\section*{Astigmatism stroke of an electrostatic membrane mirror}

A flat circular membrane of radius $b$ is held at its rim and carries a uniform tension $T$, a force per unit length. Electrodes lie below it. The static deflection $w(r,\varphi)$ is counted positive towards the electrodes, and $w=0$ at $r=b$. The optical pupil is the concentric disc $r<a$, with $0<a<b$.

The following premises hold throughout. Slopes are small, the tension does not change with deflection, and bending stiffness and weight are left out. The pressure is zero for $r<a$. The ring $a<r<b$ is divided into four equal sectors centred on $\varphi=0,\ \pi/2,\ \pi,\ 3\pi/2$. The sectors centred on $0$ and $\pi$ carry the pressure $p$ towards the electrodes, and the other two carry none. The \emph{astigmatism stroke} $A$ is the coefficient of $\cos 2\varphi$ in the surface deflection at the pupil edge $r=a$. The abbreviation $x=a/b$ is used.

\subsection*{Problem 1: Angular content of the load}

Expand the pressure in the ring in a Fourier series in $\varphi$. Give its mean and the coefficient $P_m$ of $\cos m\varphi$, and name the harmonics that are present.

\textbf{Solution.} The pattern is even in $\varphi$, so no sine terms occur. Half of the ring is loaded, so the mean is $p/2$. For $m\ge 1$,
\begin{equation}
P_m=\frac{p}{\pi}\left[\int_{-\pi/4}^{\pi/4}\cos m\varphi\,d\varphi+\int_{3\pi/4}^{5\pi/4}\cos m\varphi\,d\varphi\right].
\end{equation}
The first integral is $(2/m)\sin(m\pi/4)$. The shift $\varphi\to\varphi+\pi$ turns the second into the first times $(-1)^m$. Odd harmonics therefore cancel, and for even $m$
\begin{equation}
P_m=\frac{4p}{\pi m}\sin\frac{m\pi}{4}.
\label{eq:load}
\end{equation}
The sine vanishes when $m/4$ is an integer. What remains is $m=2,6,10,\dots$, with the first two coefficients
\begin{equation}
P_2=\frac{2p}{\pi},\qquad P_6=-\frac{2p}{3\pi}.
\label{eq:p2}
\end{equation}

\subsection*{Problem 2: Force balance and the shape inside the pupil}

(a) Derive the equation for $w$ under a pressure $P(r,\varphi)$ and separate it into angular harmonics. (b) Find the form of each harmonic inside the pupil.

\textbf{Solution.} (a) Take any patch of the membrane. At small slope, the tension on its boundary has the transverse component $T\,\partial w/\partial n$ per unit length, where $n$ is the outward normal in the plane. Balance with the pressure requires
\begin{equation}
\oint T\,\frac{\partial w}{\partial n}\,d\ell+\int P\,dS=0 .
\end{equation}
The divergence theorem turns the first term into $\int T\nabla^2 w\,dS$. The patch is arbitrary, so
\begin{equation}
T\,\nabla^2 w=-P .
\label{eq:membrane}
\end{equation}
Write $w=w_0(r)+\sum_m w_m(r)\cos m\varphi$. Two angular derivatives multiply $\cos m\varphi$ by $-m^2$, and different harmonics are orthogonal. In the ring, each harmonic with $m\ge1$ therefore obeys
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dw_m}{dr}\right)-\frac{m^2}{r^2}\,w_m=-\frac{P_m}{T},\qquad a<r<b .
\label{eq:radial}
\end{equation}

(b) For $r<a$ the right-hand side is zero. The solutions are $r^m$ and $r^{-m}$, and finiteness at the centre removes the second. With $A_m=w_m(a)$,
\begin{equation}
w_m(r)=A_m\left(\frac{r}{a}\right)^m,\qquad r\le a .
\label{eq:inside}
\end{equation}
For $m=0$ the solutions are a constant and $\ln r$, and finiteness leaves the constant. The pupil thus shows a uniform displacement (piston), the astigmatic shape $A(r/a)^2\cos2\varphi$ with $A=A_2$, and the harmonics $m=6,10,\dots$. No axisymmetric curvature appears in the pupil.

\subsection*{Problem 3: Edge amplitude as a weighted load}

Show that the edge amplitude of harmonic $m\ge1$ is
\begin{equation}
A_m=\frac{P_m}{2Tm}\int_a^b v_m(r)\,r\,dr,\qquad
v_m(r)=\left(\frac{a}{r}\right)^m-\left(\frac{ar}{b^2}\right)^m .
\label{eq:weight}
\end{equation}

\textbf{Solution.} The function $v_m$ combines $r^{-m}$ and $r^m$, so it satisfies the radial equation (\ref{eq:radial}) with zero on the right. It also vanishes at $r=b$. Multiply (\ref{eq:radial}) by $r v_m$, subtract $r w_m$ times the equation for $v_m$, and integrate over the ring. The terms in $m^2$ cancel, and the rest is a total derivative:
\begin{equation}
\Big[r\,(v_m w_m'-w_m v_m')\Big]_a^b=-\frac{P_m}{T}\int_a^b v_m\,r\,dr .
\label{eq:green}
\end{equation}
At $r=b$ both $w_m$ and $v_m$ vanish, so the upper limit contributes nothing.

At $r=a$ the pressure jumps but stays finite. Integrating the radial equation across an ever thinner interval around $a$ shows that $r w_m'$ is continuous there. The inner solution (\ref{eq:inside}) then supplies the slope:
\begin{equation}
w_m'(a)=\frac{m A_m}{a} .
\end{equation}
With $y=x^m$, the weight has the edge values
\begin{equation}
v_m(a)=1-y^2,\qquad v_m'(a)=-\frac{m}{a}\left(1+y^2\right).
\end{equation}
The left side of (\ref{eq:green}) becomes
\begin{equation}
-mA_m(1-y^2)-mA_m(1+y^2) .
\end{equation}
The terms in $y^2$ cancel, and solving for $A_m$ gives (\ref{eq:weight}).

\subsection*{Problem 4: The astigmatism stroke}

(a) Evaluate $A=A_2$. (b) Confirm it by giving the complete profile $w_2(r)$ in the ring.

\textbf{Solution.} (a) For $m=2$ the integral in (\ref{eq:weight}) has two parts:
\begin{equation}
\int_a^b\frac{a^2}{r}\,dr=a^2\ln\frac ba,\qquad
\int_a^b\frac{a^2r^3}{b^4}\,dr=\frac{a^2}{4}\left(1-\frac{a^4}{b^4}\right).
\end{equation}
The prefactor is $P_2/(4T)=p/(2\pi T)$ by (\ref{eq:p2}). Hence
\begin{equation}
A=\frac{p\,a^2}{2\pi T}\left[\ln\frac ba-\frac14\left(1-\frac{a^4}{b^4}\right)\right].
\label{eq:stroke}
\end{equation}

(b) Applied to $r^2\ln r$, the left side of the radial equation with $m=2$ gives
\begin{equation}
(2\ln r+3)+(2\ln r+1)-4\ln r=4 .
\end{equation}
A particular solution is therefore $-(P_2/4T)\,r^2\ln(r/b)$, which vanishes at the rim. The homogeneous part that also vanishes there is a multiple of $r^{-2}-r^2/b^4$. Thus
\begin{equation}
w_2(r)=\frac{P_2}{4T}\left[-r^2\ln\frac rb+D\left(\frac1{r^2}-\frac{r^2}{b^4}\right)\right].
\end{equation}
Matching to the pupil requires $a w_2'(a)=2w_2(a)$. The operation $r\,d/dr-2$ gives $-r^2$ on the logarithmic term, $-4/r^2$ on $r^{-2}$, and zero on $r^2$. The condition is $-a^2-4D/a^2=0$, so $D=-a^4/4$ and
\begin{equation}
w_2(r)=\frac{P_2}{4T}\left[r^2\ln\frac br-\frac{a^4}{4}\left(\frac1{r^2}-\frac{r^2}{b^4}\right)\right].
\end{equation}
At $r=a$ this reproduces (\ref{eq:stroke}).

Exchanging the loaded and unloaded sectors turns the pattern by $\pi/2$. This changes $\cos2\varphi$ into $-\cos2\varphi$ and $A$ into $-A$. The coefficient therefore moves through a range of twice the stroke between the two patterns.

\subsection*{Problem 5: The sixfold companion}

Find the ratio $A_6/A_2$ at the pupil edge.

\textbf{Solution.} With $m=6$, the integral in (\ref{eq:weight}) is
\begin{equation}
\int_a^b v_6\,r\,dr=a^2\left[\frac{1-x^4}{4}-\frac{x^4(1-x^8)}{8}\right].
\end{equation}
The prefactors are $P_6/(12T)$ and $P_2/(4T)$. Since $P_6=-P_2/3$, their ratio is $-1/9$, and
\begin{equation}
\frac{A_6}{A_2}=-\frac19\;
\frac{(1-x^4)/4-x^4(1-x^8)/8}{\ln(1/x)-(1-x^4)/4}.
\label{eq:six}
\end{equation}
The tension and the pressure cancel. Inside the pupil the ratio of the two radial profiles is $(A_6/A_2)(r/a)^4$, so the sixfold part loses weight towards the centre.

\subsection*{Problem 6: Choice of the pupil radius}

Hold $b$, $p$ and $T$ fixed, and let the inner edge of the electrodes follow the pupil radius. (a) Find the behaviour of $A$ as $a\to b$. (b) Find the ratio $x$ with the largest stroke.

\textbf{Solution.} Write the stroke as
\begin{equation}
A=\frac{p\,b^2}{2\pi T}F(x),\qquad
F(x)=x^2\left[-\ln x-\frac{1-x^4}{4}\right].
\label{eq:F}
\end{equation}

(a) Put $x=1-\delta$. To second order in $\delta$, $-\ln x=\delta+\delta^2/2$ and $(1-x^4)/4=\delta-3\delta^2/2$. The linear terms cancel, leaving
\begin{equation}
F\to2\delta^2,\qquad A\to\frac{p\,(b-a)^2}{\pi T}.
\end{equation}
The stroke vanishes quadratically. One factor $\delta$ comes from the shrinking width of the loaded ring, the other from the weight $v_2$, which falls to zero at the fixed rim.

(b) Differentiation gives
\begin{equation}
F'(x)=x\,g(x),\qquad g(x)=-2\ln x-\frac32\left(1-x^4\right).
\end{equation}
The function $g$ tends to $+\infty$ as $x\to0$ and equals zero at $x=1$. Its derivative $-2/x+6x^3$ is negative for $x^4<1/3$ and positive above. So $g$ falls through zero once, reaches a negative minimum, and rises back to zero at $x=1$. The single interior root $x_*$ is the maximum of $F$:
\begin{equation}
\ln x_*=-\frac34\left(1-x_*^4\right),\qquad
F(x_*)=\frac{x_*^2(1-x_*^4)}{2}.
\end{equation}
The second relation follows on inserting the first into $F$. Numerically, $x_*=$ 0.4939 and $F(x_*)=$ 0.1147.

How much stroke is lost when the pupil radius departs from the best choice? The plot shows the scaled stroke $F(x)$ against $x=a/b$ at fixed $b$, $p$ and $T$, with the inner edge of the electrodes following the pupil radius. The maximum is broad: at $x=2/5$ and $x=3/5$ the stroke is still 94 and 92 percent of its largest value, while it falls to zero towards both ends.

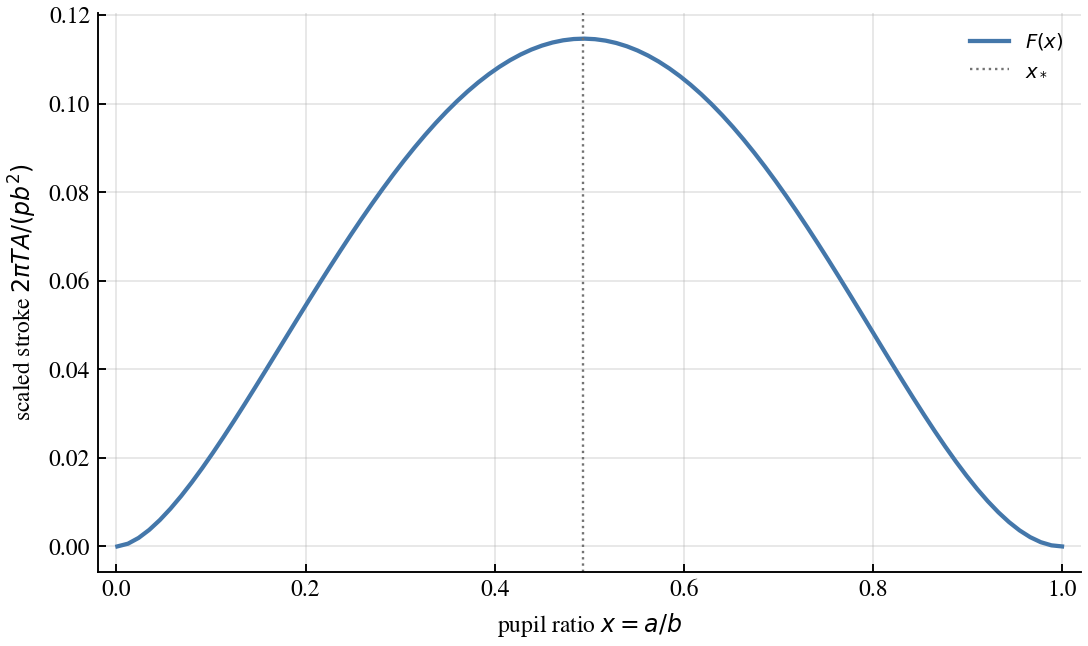

\subsection*{Problem 7: Piston and the closing of the gap}

(a) Find the piston $w_0$ in the pupil. (b) Give an upper bound $W$ on the deflection anywhere on the membrane.

\textbf{Solution.} (a) The mean load in the ring is $p/2$. The pupil is flat in this harmonic, so $w_0'(a)=0$. Integrating $T(rw_0')'=-pr/2$ from $a$ to $r$ gives
\begin{equation}
w_0'(r)=-\frac{p}{4T}\left(r-\frac{a^2}{r}\right).
\end{equation}
A second integration, from $a$ to the fixed rim, gives
\begin{equation}
w_0(a)=\frac{p}{8T}\left[b^2-a^2-2a^2\ln\frac ba\right].
\label{eq:piston}
\end{equation}

(b) Add the pressure $p$ in the two unloaded sectors. The added deflection $u$ obeys $\nabla^2u\le0$ and vanishes at the rim, so $u\ge0$ by the maximum principle. The deflection under the fully loaded ring is thus an upper bound at every point. That load is axisymmetric with mean $p$, so its deflection has twice the profile of part (a). It falls outward through the ring and is largest in the pupil. Hence
\begin{equation}
0\le w\le W,\qquad W=2w_0(a).
\label{eq:bound}
\end{equation}
The lower limit follows from the same principle applied to $w$ itself.

\subsection*{Problem 8: A polyimide membrane mirror}

A polyimide membrane with a grounded conducting coating has a diameter of 25 mm, and the pupil diameter is 12 mm. Model parameters are an assumed tension of 50 N/m, an assumed gap $d$ of 100 $\mu$m with permittivity $\varepsilon_0$, and an assumed drive voltage $V$ of 200 V on two opposite sector electrodes. All other electrodes are grounded. Take the field as that of parallel plates up to the sector edges, with the gap at its undeflected value.

(a) Find the pressure and the stroke. (b) Find the astigmatism of the reflected wavefront at normal incidence, in a medium of refractive index 1. (c) Compare the pupil with the best choice, and find the sixfold part. (d) Test the use of the undeflected gap. (e) Find the voltage for a wavefront amplitude of 1 $\mu$m.

\textbf{Solution.} (a) At fixed voltage, the force per area that closes a gap $g$ is the derivative of the co-energy per area $\frac12\varepsilon_0V^2/g$ with respect to a decrease of $g$. At $g=d$,
\begin{equation}
p=\frac{\varepsilon_0V^2}{2d^2}.
\end{equation}
This is 17.7 Pa. Insertion into (\ref{eq:stroke}) gives
\begin{equation}
A=\frac{\varepsilon_0V^2a^2}{4\pi Td^2}\left[\ln\frac ba-\frac14\left(1-\frac{a^4}{b^4}\right)\right].
\label{eq:device}
\end{equation}
The radii are $a=$ 6 mm and $b=$ 12.5 mm, so $x=$ 0.480. The square bracket equals 0.497, and the stroke is $A=$ 1.01 $\mu$m. Exchanging the driven and grounded sectors reverses its sign, a range of 2.02 $\mu$m in the surface coefficient.

(b) Light reaches the mirror from the side away from the electrodes. A surface displaced by $w$ lengthens the path by $2w$, once on the way in and once on the way out. The wavefront coefficient $B$ of $\cos2\varphi$ at the pupil edge is therefore twice the stroke, $B=$ 2.02 $\mu$m for one fixed drive pattern. Since $\cos2\varphi$ runs from $-1$ to $1$, the peak-to-valley astigmatism of that pattern is twice this coefficient, 4.04 $\mu$m.

(c) At the same $b$, $p$ and $T$, the stroke is $F(x)/F(x_*)=$ 0.9986 of the largest value. Equation (\ref{eq:six}) gives $A_6/A_2=$ −0.0514, or $A_6=$ −0.0519 $\mu$m at the pupil edge.

(d) Equation (\ref{eq:piston}) gives a piston of 2.98 $\mu$m, and (\ref{eq:bound}) gives $W=$ 5.97 $\mu$m. This bound is less than a tenth of the gap. If the pressure is evaluated once more at the deflected gap $d-w$, it rises at any driven point by at most the factor
\begin{equation}
\left(1-\frac Wd\right)^{-2},
\end{equation}
which is 1.13. The stroke in (a) is the result for the undeflected gap.

(e) By (\ref{eq:device}) the wavefront amplitude $B$ grows as $V^2$. For a target amplitude $S$ the voltage is
\begin{equation}
V_S=V\sqrt{\frac{S}{B}} ,
\end{equation}
which gives 141 V. With the assumed tension and gap, this is the drive voltage of the model mirror for the stated wavefront amplitude.